FEL growth with a Lorentzian energy spread

A. Premises and conventions

A relativistic electron beam travels along z through a planar undulator of period λ_u, wavenumber k_u = 2π/λ_u and peak deflection parameter K. It amplifies a plane wave of wavelength λ, wavenumber k = 2π/λ and angular frequency ω = ck. The derivation uses these premises.

(i) The model is one-dimensional. Space charge, slippage and diffraction are omitted, and all quantities are averaged over one undulator period.
(ii) The field is small, so the equations are linearised in it.
(iii) The unperturbed beam is uniform in phase and has a Lorentzian energy distribution.
(iv) The centre of this distribution is the resonant energy of the amplified wave. Section F replaces this premise by an offset.

The electron phase is θ = (k + k_u)z − ωt. To first order in 1/γ², the period-averaged longitudinal velocity cβ_z satisfies

1/β_z = 1 + (1 + K²/2)/(2γ²).

Hence

dθ/dz = k + k_u − k/β_z = k_u − k(1 + K²/2)/(2γ²).

The phase is stationary at the resonant Lorentz factor γ_r, which is fixed by

λ = λ_u(1 + K²/2)/(2γ_r²).   (1)

With η = (γ − γ_r)/γ_r, the phase equation becomes dθ/dz = k_u[1 − 1/(1 + η)²]. Its first-order form is dθ/dz = 2k_uη. The model uses this linear form for every η in the distribution.

Let E be the slowly varying complex field amplitude, and let angle brackets denote the average over electrons. The energy exchange and the wave equation are taken as

dη/dz = −(aE e^{iθ} + c.c.),   dE/dz = b⟨e^{−iθ}⟩,

with constants a, b > 0 and c.c. the complex conjugate of the preceding term.

B. Scaled equations

Define

ρ = [ab/(4k_u²)]^{1/3},   τ = 2k_uρz,   p = η/ρ,   A = E/E₀,   E₀ = b/(2k_uρ).

The phase equation becomes dθ/dτ = p. The field equation becomes dA/dτ = ⟨e^{−iθ}⟩, because 2k_uρE₀ = b. In the energy equation the coefficient of A e^{iθ} is aE₀/(2k_uρ²) = ab/(4k_u²ρ³) = 1. The scaled system is therefore

dθ/dτ = p,   dp/dτ = −(A e^{iθ} + c.c.),   dA/dτ = ⟨e^{−iθ}⟩.   (2)

C. Linear response of the beam

Let F(θ, p, τ) be the phase-space density, 2π-periodic in θ and normalised by (1/2π)∫dθ∫dp F = 1. In (2), dθ/dτ does not depend on θ and dp/dτ does not depend on p. The flow is thus divergence-free, and conservation of electrons gives

∂F/∂τ + p ∂F/∂θ − (A e^{iθ} + c.c.) ∂F/∂p = 0.   (3)

Write F = f₀(p) + [f₁(p, τ)e^{iθ} + c.c.], where f₁ is of first order in A. The terms of (3) proportional to e^{iθ} give, to first order,

∂f₁/∂τ + ip f₁ = A f₀′(p).   (4)

In the average ⟨e^{−iθ}⟩ the integral over θ retains the e^{iθ} part of F, so

dA/dτ = ∫f₁ dp.   (5)

All integrals over p run from −∞ to ∞. For a growing mode, let A and f₁ vary as e^{Λτ} with Re Λ > 0. Equation (4) then gives f₁ = A f₀′/(Λ + ip). The denominator has no zero on the real p axis, since its real part is Re Λ. Inserting f₁ in (5) and dividing by A yields

Λ = ∫ f₀′(p)/(Λ + ip) dp.

Integrate by parts. The boundary terms vanish because f₀ → 0 at both ends, and the derivative of 1/(Λ + ip) is −i/(Λ + ip)². Therefore

Λ = i ∫ f₀(p)/(Λ + ip)² dp.   (6)

D. The Lorentzian distribution

Let

f₀(p) = (D/π)/(p² + D²),   D > 0.

This function is normalised, and f₀(±D) = f₀(0)/2. Thus D is the half-width at half-maximum in p, and ρD is the half-width in relative energy η.

The integral in (6) follows from the residue theorem. The double pole of 1/(Λ + ip)² lies at p = iΛ, whose imaginary part is Re Λ > 0. Close the contour in the lower half-plane, where this pole is absent. On a semicircle of radius R the integrand falls as R⁻⁴ while the arc length grows as R, so the arc contributes nothing as R → ∞.

The enclosed pole is p = −iD. There f₀ has residue (D/π)/(−2iD) = −1/(2πi), and Λ + ip = Λ + D. The contour runs clockwise, which supplies the factor −2πi. The integral is therefore 1/(Λ + D)², and (6) becomes

Λ(Λ + D)² = i.   (7)

As D → 0 this becomes the cold-beam cubic Λ³ = i. Its growing root is e^{iπ/6}, with Re Λ = √3/2.

E. Growth rate and its large-spread limit

Write Λ = g + iy with g > 0 and y real. The real and imaginary parts of (7) are

g[(g + D)² − y²] − 2(g + D)y² = 0,
y[(g + D)² − y² + 2g(g + D)] = 1.

The first gives

y² = g(g + D)²/(3g + 2D).

Substitute this into the square bracket of the second:

(g + D)² − y² + 2g(g + D)
= 2(g + D)[(g + D)² + g(3g + 2D)]/(3g + 2D)
= 2(g + D)(2g + D)²/(3g + 2D).

The second equation therefore gives

y = (3g + 2D)/[2(g + D)(2g + D)²].   (8)

Equating the square of (8) to the preceding expression for y² gives a real equation for the growth rate:

4g B(g) = 1,   B(g) = (g + D)⁴(2g + D)⁴/(3g + 2D)³.   (9)

Conversely, a positive root g of (9), together with y from (8), satisfies both parts of (7).

To count the positive roots, differentiate the logarithm of B:

d ln B/dg = 4/(g + D) + 4/(g + D/2) − 3/(g + 2D/3).

The second term exceeds the magnitude of the third, so the derivative is positive. Hence 4gB(g) rises continuously from 0 to ∞, and (9) has one positive root. For every D > 0 there is one growing mode.

The dependence on the spread follows from

∂ ln B/∂D = 4/(D + g) + 4/(D + 2g) − 3/(D + 3g/2) > 0,

where the first term exceeds the magnitude of the third. At fixed g, B increases with D. The root of 4gB = 1 therefore decreases as D increases.

Since B increases with g, B(g) > B(0) = D⁵/8. Equation (9) then gives the bound

Re Λ = g < 2/D⁵.   (10)

For the limit, set q = g/D and r = gD⁵/2. Equation (9) becomes

r(1 + q)⁴(1 + 2q)⁴/(1 + 3q/2)³ = 1.   (11)

By (10), q < 2/D⁶, so q → 0 as D → ∞. Equation (11) then forces r → 1. This proves

Re Λ → 2/D⁵ for D ≫ 1,   (12)

in the sense that the ratio of the two sides tends to 1.

The first correction also follows from (11). To first order in q, the factor multiplying r is 1 + (4 + 8 − 9/2)q = 1 + 15q/2. With q = 2r/D⁶ this gives

Re Λ = (2/D⁵)[1 − 15/D⁶ + O(D⁻¹²)].   (13)

The fifth power arises because the leading part of Λ is imaginary. Neglecting Λ beside D in (7) gives Λ ≈ i/D², which has no real part. The next term of i/(D + Λ)² is −2iΛ/D³, and inserting Λ ≈ i/D² turns it into 2/D⁵.

D, the scaled half-width of a Lorentzian centred on resonance, is varied in the plot, which shows the growth rate Re Λ from (9) and its limiting form 2/D⁵ on logarithmic axes. The root stays below the limiting form throughout, as (10) requires, and approaches it as D grows.

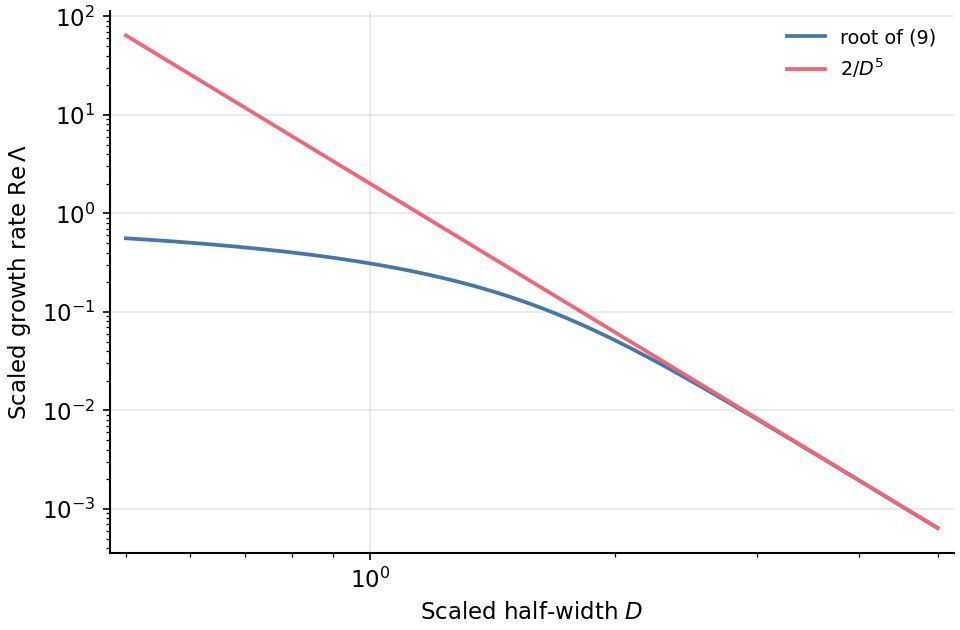

F. Role of the resonance premise

Let the Lorentzian instead be centred at p = p₀, with the same half-width D. The enclosed pole moves to p₀ − iD, and the residue calculation gives

Λ(Λ + D + ip₀)² = i.

Put S = D + ip₀, x = Λ/S and s = i/S³. Then x(1 + x)² = s. Let D → ∞ at a fixed ratio p₀/D > 0, so that s → 0. One root is x = s + O(s²), while the other two tend to x = −1. The latter have Λ/S → −1 and hence a negative real part for large D. The first root gives

Λ = i/(D + ip₀)² + O(D⁻⁵),
Re Λ = 2Dp₀/(D² + p₀²)² + O(D⁻⁵).

With u = p₀/D, the leading term is 2u/[D²(1 + u²)²]. Its derivative with respect to u vanishes when 1 + u² = 4u², which gives u = 1/√3. The maximum leading growth rate is 3√3/(8D²). The D⁻⁵ law (12) therefore belongs to a distribution centred on resonance, while a beam centred above resonance by a fixed fraction of its width follows a D⁻² law.

G. Numerical illustration at 6.7 nm

Consider a model FEL with ρ = 0.001 and a Lorentzian relative-energy half-width of 0.002, centred on resonance. The undulator period is assumed to be 20 mm and the deflection parameter is assumed to be K = 1.5.

Equation (1) gives γ_r = 1781, or a resonant electron energy of 910 MeV. The energy half-width is 1.82 MeV. The scaled half-width is

D = 0.002 / 0.001 = 2.

The positive root of (9), with y from (8), is

Re Λ = 0.05171,   Im Λ = 0.2289.

The leading large-D expression gives 2/D⁵ = 0.06250. It exceeds the root of (9) by 20.9 percent, so the root is used for the gain length.

The radiated power is proportional to |A|² and grows as exp(2gτ) = exp(4k_uρgz). The power gain length, over which the power grows by a factor e, is therefore

L_g = 1/(4k_uρg) = λ_u/(8πρg) = 15.4 m.

For the same ρ and undulator with D = 0, g = √3/2 gives a gain length of 0.919 m. In this model the energy spread lengthens the power gain length by a factor of 16.7.